# Band splitting in a 50–50 alloy and the Hubbard-III critical $U$

## Problem

A model alloy of two contact metals, A and B, has one orbital per site. Each site is independently A or B with probability 1/2. The on-site energy is $+U/2$ on A and $-U/2$ on B, with $U>0$, and the hopping does not depend on the species. The electrons do not interact, and there is one electron per site at zero temperature. With both on-site energies set to zero, the density of states per site and spin is the semicircle

$$\rho_0(\varepsilon)=\frac{2}{\pi D^2}\sqrt{D^2-\varepsilon^2},\qquad |\varepsilon|\le D .$$

Take an assumed half width $D$ = 2.0 eV and an assumed site density $n_s$ = 9 × 10²² cm⁻³. The level splittings below are assumed too, so all numerical results belong to the model and not to a particular pair of metals.

**(a)** Derive the equation for the averaged local Green function in the coherent-potential approximation (CPA). Use this approximation in parts (b) to (d).

**(b)** Find the density of states at the Fermi level and the splitting $U_c$ at which it vanishes. Evaluate it for $U$ = 1.2 eV.

**(c)** Find the low-energy density of states at $U=U_c$, and evaluate it at $\omega$ = 0.01 eV.

**(d)** Find the band edges and the gap in the split-band regime, and evaluate them for $U$ = 2.1, 3.0 and 8.0 eV.

**(e)** Read $U$ as the repulsion of a half-filled Hubbard model with the same band. Find $U_c$ in the alloy analogy, and again with Hubbard's resonance broadening, which is defined in the solution. Compare the two at $U$ = 3.0 eV.

## Solution

Energies are measured from the mean of the two levels. For complex energy $z$ we use

$$G(z)=\int\frac{\rho(\varepsilon)\,d\varepsilon}{z-\varepsilon},\qquad \rho(\omega)=-\frac1\pi\,\mathrm{Im}\,G(\omega+i0).$$

Both $G$ and $\rho$ are per site and spin and have the unit eV⁻¹. We abbreviate $t=D/2$ and $a=U/2$.

### (a) The self-consistency equation

The semicircle gives $G_0(z)=2\left(z-\sqrt{z^2-D^2}\right)/D^2$, on the branch with $G_0\to1/z$ at large $|z|$. This function obeys $1/G_0=z-t^2G_0$.

The CPA replaces the random levels by one site-independent self-energy $\Sigma(z)$. Then $G(z)=G_0(z-\Sigma)$, so

$$\frac1G=z-\Sigma-t^2G. \tag{1}$$

Removing $\Sigma$ from one site leaves that site with the inverse Green function

$$y=\frac1G+\Sigma=z-t^2G .$$

An A or B atom placed there has the Green function $1/(y\mp a)$. The CPA fixes $\Sigma$ by requiring that the average over the two species reproduce $G$:

$$G=\frac12\left[\frac{1}{z-D^2G/4-U/2}+\frac{1}{z-D^2G/4+U/2}\right]=\frac{y}{y^2-a^2}. \tag{2}$$

Inserting this into $z=y+t^2G$ gives

$$z=y+\frac{t^2y}{y^2-a^2}, \tag{3}$$

which is the cubic

$$y^3-zy^2+(t^2-a^2)\,y+a^2z=0. \tag{4}$$

For $\mathrm{Im}\,z>0$ the physical solution has $\mathrm{Im}\,G<0$ and hence $\mathrm{Im}\,y>0$. By (3), no root can cross the real axis while $z$ stays in the upper half-plane. At large $|z|$ the roots are $y\simeq z$ and $y\simeq\pm a+t^2/(2z)$, and the last two lie below the axis. A single root therefore lies above the axis, and it is the physical one.

At real $z=\omega$ the cubic has real coefficients. The density of states is nonzero where two roots form a complex pair, and the upper member of the pair gives

$$\rho(\omega)=\frac{\mathrm{Im}\,y}{\pi t^2}. \tag{5}$$

Equation (4) is unchanged by $z\to-z^*$, $y\to-y^*$, so $\rho$ is even in $\omega$. With one electron per site, the Fermi level is at $\omega=0$.

### (b) Fermi-level density of states

At $\omega=0$, equation (4) factorises as $y\,(y^2+t^2-a^2)=0$. For $a<t$ the physical root is $y=i\sqrt{t^2-a^2}$, and (5) gives

$$\rho(0)=\frac{2}{\pi D^2}\sqrt{D^2-U^2}. \tag{6}$$

For $a\ge t$ all three roots are real and $\rho(0)=0$. The critical splitting is thus

$$U_c=D=2\ \text{eV}.$$

For $U$ = 1.2 eV,

$$\rho(0)=\frac{2\sqrt{(2.0\ \text{eV})^2-(1.2\ \text{eV})^2}}{\pi\,(2.0\ \text{eV})^2}=0.255\ \text{eV}^{-1}.$$

This is 80 % of the value $2/(\pi D)$ = 0.318 eV⁻¹ of the band without disorder. Counting both spins, the density of states per volume is $2n_s\rho(0)$ = 4.58 × 10²² eV⁻¹ cm⁻³.

### (c) The critical point

At $a=t$, equation (3) becomes $\omega=y^3/(y^2-t^2)$. All three roots tend to zero with $\omega$, so to leading order $y^3=-t^2\omega$. The root in the upper half-plane has the phase $\pi/3$ for $\omega>0$ and $2\pi/3$ for $\omega<0$. In both cases $\mathrm{Im}\,y=(\sqrt3/2)\,(t^2|\omega|)^{1/3}$, and (5) gives

$$\rho(\omega)\simeq\frac{\sqrt3}{\pi D}\left(\frac{2|\omega|}{D}\right)^{1/3},\qquad |\omega|\ll D. \tag{7}$$

At the requested energy,

$$\rho\simeq\frac{\sqrt3}{\pi\,(2.0\ \text{eV})}\left(\frac{2\times0.01\ \text{eV}}{2.0\ \text{eV}}\right)^{1/3}=0.05939\ \text{eV}^{-1}.$$

Solving the full cubic (4) numerically at this energy gives 0.05938 eV⁻¹.

### (d) Band edges and gap

At a band edge the complex pair merges into a real double root, so $d\omega/dy=0$. Differentiating (3) turns this condition into

$$(y^2-a^2)^2=t^2\,(y^2+a^2).$$

With $Q=\sqrt{D^2+8U^2}$, the solutions of this quadratic in $y^2$ are

$$y_\pm^2=\frac{(Q\pm D)(Q\pm3D)}{32}.$$

They satisfy $y_\pm^2-a^2=D(D\pm Q)/8$, so (3) gives $\omega/y_\pm=(Q\pm3D)/(Q\pm D)$. The edges follow from

$$\omega_\pm^2=\frac{(Q\pm3D)^3}{32\,(Q\pm D)}. \tag{8}$$

The discriminant of (4) is $U^2(\omega^2-\omega_+^2)(\omega^2-\omega_-^2)$, and a complex pair exists where it is negative. For $U<D$ we have $D<Q<3D$, so $\omega_-^2<0$ and one band covers $|\omega|<\omega_+$. For $U>D$ two subbands cover $\omega_-<|\omega|<\omega_+$, where $\omega_\pm$ denote the positive roots. The lower subband is full, the upper one is empty, and the gap between them is

$$E_g=2\omega_-=\sqrt{\frac{(Q-3D)^3}{8\,(Q-D)}}. \tag{9}$$

Just above the threshold, $Q-3D\simeq\tfrac83(U-D)$ and $Q-D\simeq2D$. The gap therefore opens with the exponent 3/2:

$$E_g\simeq2D\left[\frac{2\,(U-U_c)}{3D}\right]^{3/2},\qquad 0<U-U_c\ll D. \tag{10}$$

In the split-band limit $U\gg D$, expanding (8) gives $\omega_\pm\simeq U/2\pm D/\sqrt2$. Each subband is then centred on one atomic level and has the full width $\sqrt2\,D$ = 2.83 eV.

For $U$ = 3.0 eV we have $Q$ = 8.718 eV, and (9) gives

$$E_g=\sqrt{\frac{(2.718\ \text{eV})^3}{8\times6.718\ \text{eV}}}=0.611\ \text{eV}.$$

The same steps give the other two cases:

| $U$ (eV) | $\omega_-$ (eV) | $\omega_+$ (eV) | Subband width (eV) | $E_g$ from (9) (eV) | $E_g$ from (10) (eV) |
|---|---|---|---|---|---|
| 2.1 | 0.0118 | 2.64 | 2.63 | 0.0237 | 0.0243 |
| 3.0 | 0.306 | 3.05 | 2.74 | 0.611 | 0.770 |
| 8.0 | 2.65 | 5.47 | 2.82 | 5.31 | 11.3 |

The threshold law (10) exceeds the gap (9) by 2.9 % in the first row and by 26 % in the second. In the last row the subband width is 0.39 % below its split-band limit.

### (e) The Hubbard model

Replace the random levels by the interaction $U\sum_i(n_{i\uparrow}-\tfrac12)(n_{i\downarrow}-\tfrac12)$, where $n_{i\sigma}$ is the occupation of site $i$ with spin $\sigma$. We take the paramagnetic, particle–hole symmetric state at half filling, for which $G_\uparrow=G_\downarrow=G$ and $G(-z)=-G(z)$.

The alloy analogy freezes the down-spin electrons on independently chosen sites, each occupied with probability 1/2. An up-spin electron then sees the levels $U(n_{i\downarrow}-\tfrac12)=\pm U/2$ with equal probability. This is the alloy of part (a), so in the CPA equations (2) to (10) carry over and $U_c=D$.

Equation (2) reads $1/G=y-a^2/y$. Comparison with (1) gives the self-energy

$$\Sigma(z)=\frac{a^2}{z-\Delta(z)},\qquad \Delta(z)=t^2G(z).$$

Resonance broadening adds the motion of the opposite-spin electrons and holes to this denominator. We take as the definition of the full Hubbard-III approximation the replacement

$$\Delta(z)\;\to\;\Delta_\uparrow(z)+\Delta_\downarrow(z)-\Delta_\downarrow(-z)$$

in $\Sigma_\uparrow$, with $\Delta_\sigma=t^2G_\sigma$ and with (1) unchanged. The symmetries of the state make the sum equal to $3t^2G$, so

$$\frac1G=z-t^2G-\frac{a^2}{z-3t^2G}. \tag{11}$$

Put $z=i\eta$ and $G=-ig$ with $\eta,g>0$, so that $g\to\pi\rho(0)$ as $\eta\to0$. Equation (11) becomes

$$1=\eta g+t^2g^2+\frac{a^2g}{\eta+3t^2g}.$$

The last term is smaller than $a^2/(3t^2)$. For $a^2<3t^2$, therefore, $g$ cannot tend to zero, and its limit obeys $t^2g^2=1-a^2/(3t^2)$. For $a^2\ge3t^2$ this relation has no positive solution, so $g\to0$. Hence

$$\rho(0)=\frac{2}{\pi D}\sqrt{1-\frac{U^2}{3D^2}}\quad\text{for }U<U_c^{\rm III},\qquad U_c^{\rm III}=\sqrt3\,D=3.46\ \text{eV}. \tag{12}$$

The value $U$ = 3.0 eV lies between $D$ and $\sqrt3\,D$. In the CPA, the static alloy and the alloy analogy have a gap of 0.611 eV there. With resonance broadening, the Hubbard model at the same $U$ has states at the Fermi level:

$$\rho(0)=\frac{2}{\pi\,(2.0\ \text{eV})}\sqrt{1-\frac{(3.0\ \text{eV})^2}{3\,(2.0\ \text{eV})^2}}=0.159\ \text{eV}^{-1}.$$

The Fermi-level density of states $\rho(0)$ is plotted against $U$ for $D$ = 2.0 eV, from (6) for the alloy analogy and from (12) with resonance broadening. Both curves start at 0.318 eV⁻¹ and fall to zero as a square root, the first at $U_c$ = 2.0 eV and the second at $U_c^{\rm III}$ = 3.46 eV. Between these two values the alloy analogy has a gap, while the full Hubbard-III approximation still has states at the Fermi level.

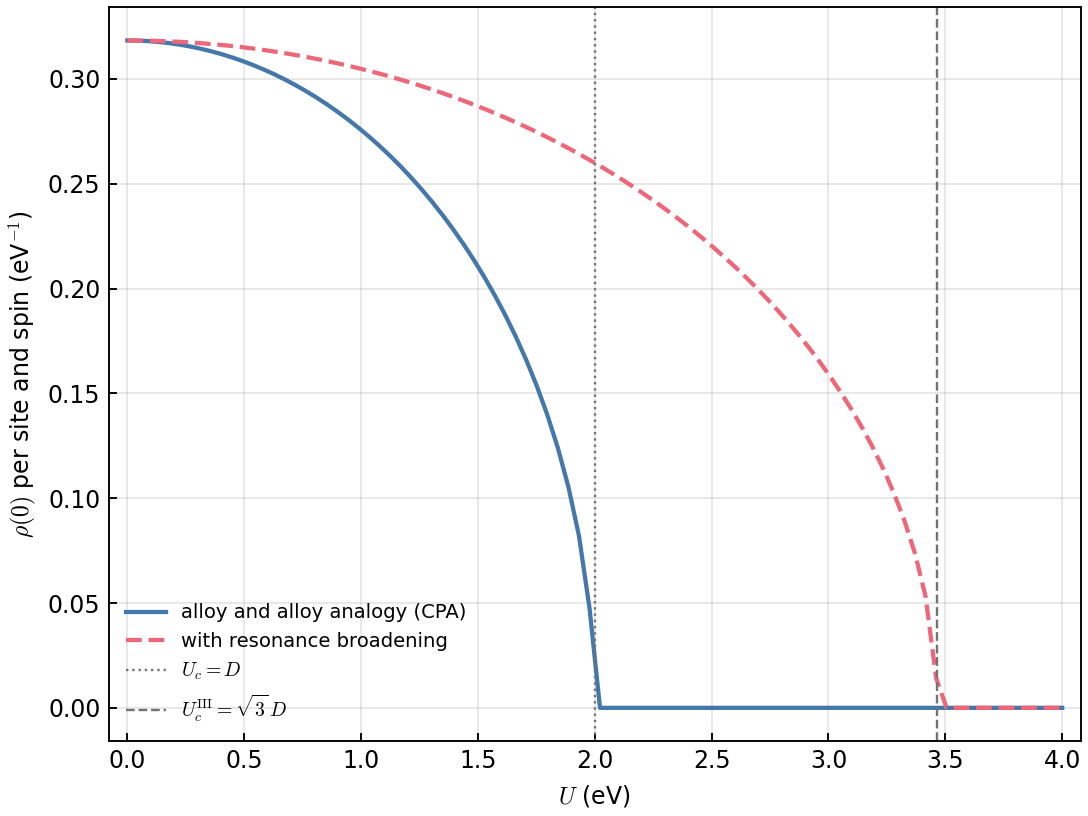

